# The harmonic-well estimate of a torsional entropy

A methyl group turning against a fixed frame meets three equal wells, separated by a barrier $V_3$. The harmonic estimate replaces one well by the parabola that fits its bottom and takes the oscillator's entropy. The figure compares this estimate with the entropy from the quantum levels of the full cosine potential, counting turns that only permute the identical protons once and leaving out nuclear spin. The model has a single rotor.

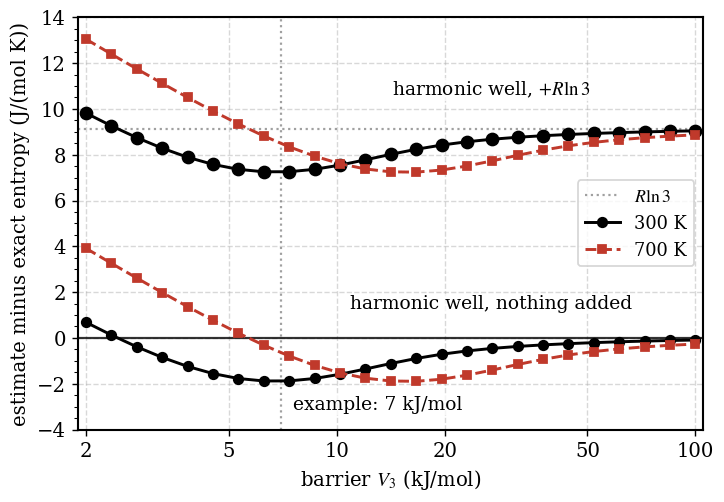

## Temperature slides the curve

Find where the lower black curve crosses zero, multiply that barrier by $700/300$, and look there on the lower red curve: it crosses zero too. The minima match in the same way. Classically, the rotational constant enters both entropies through the same factor and cancels in their difference, leaving

$$S_{\rm harm}-S_{\rm exact}\approx R\,f(V_3/RT).$$

On a logarithmic axis, heating therefore moves the curve to the right and barely changes its shape.

The shape records two opposing errors. A cosine well widens faster than its parabola, so the estimate begins too low. But the parabola has no edge, while the real well ends after 120°. When $RT$ is comparable with the barrier or larger, the oscillator counts angles that do not exist, and the estimate climbs.

Now follow the vertical line at 7 kJ/mol. The hotter estimate is the closer one, because the two errors are starting to cancel. The red crossing, near 5.7 kJ/mol, tells us when they cancel fully for this barrier: at $T\approx700\times7/5.7\approx860$ K. Beyond that, heating makes the estimate too high.

## Adding $R\ln 3$ lifts it

The upper pair includes an extra $R\ln3$ for the three wells. This setting raises each curve rigidly, whatever the barrier or temperature. The right-hand edge shows what it does: as the wells become nearly harmonic, the lower curves approach zero and the upper ones approach the dotted line. A better well shape cannot remove that offset. For three identical protons, the wells hold one distinct arrangement, and one well already counts it.